The manuscript concludes that subtracting the level of a marker defect leaves an image error below 5 meV in the 1.5 nm cell, and cites the figure below as evidence. The level in question is the Fermi energy at which the positive and neutral states of a defect are equally stable. The figure supports the cancellation, but not the 5 meV.

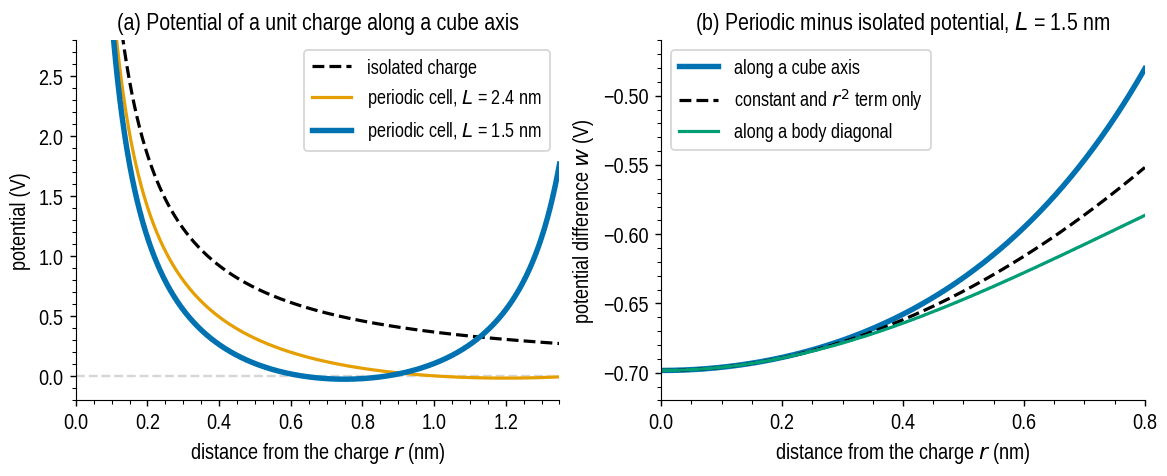

The curves are lattice sums for a point charge in a cubic cell with a neutralising background and a uniform relative permittivity of 3.9, as in an oxide. Panel (b) shows what the images and background add to the isolated potential. Its three curves share one starting value at $r=0$. Half the magnitude of that value, read in volts, is the amount in eV by which each defect's level comes out too high. It contains nothing specific to the defect, so it cancels between defect and marker in equal cells with equal screening.

What survives comes from the bend of the curves. The dashed curve climbs by about 0.15 V between $r=0$ and 0.8 nm, so its coefficient is

$$c\approx\frac{0.15\ \text{V}}{(0.8\ \text{nm})^2}\approx0.23\ \text{V/nm}^2 .$$

A real defect charge is spread out, and its parts feel one another's images through this $r^2$ term. For spherical defects X (the defect) and M (the marker), the remaining error of the level difference is

$$\delta(D_X-D_M)=-c\,e\,(Q_X-Q_M),\qquad Q=\int\rho\,r^2\,d^3r,$$

where $\rho$ is the unscreened charge density of the isolated positive state, in units of $e$. The neutral state adds nothing at this order. The splitting of the blue and teal curves about the dashed one also drops out, because it averages to zero over a sphere; for a lobed charge it need not.

No $Q$ can be read from a point charge's potential. Suppose that both defects have the same core and one bound electron, with root-mean-square radius 0.3 nm in X and 0.2 nm in M. Then $Q_X-Q_M=-(0.09-0.04)=-0.05$ nm², and the error is $0.23\times0.05\approx0.012$ eV, more than twice the claimed bound. With equal radii it would vanish. The figure is compatible with both cases.

I therefore ask the authors for one of the following:

- the second moments $Q_X$ and $Q_M$ of their isolated charged defects, which must agree within about 0.02 nm² for the claim to hold;
- the level difference recomputed in the 2.4 nm cell. The remainder scales as $L^{-3}$ and should shrink about fourfold, so the change between the cells would reveal about three quarters of the error at 1.5 nm.

In either case they should state how the potentials of the two cells were aligned, since a misalignment enters the difference directly.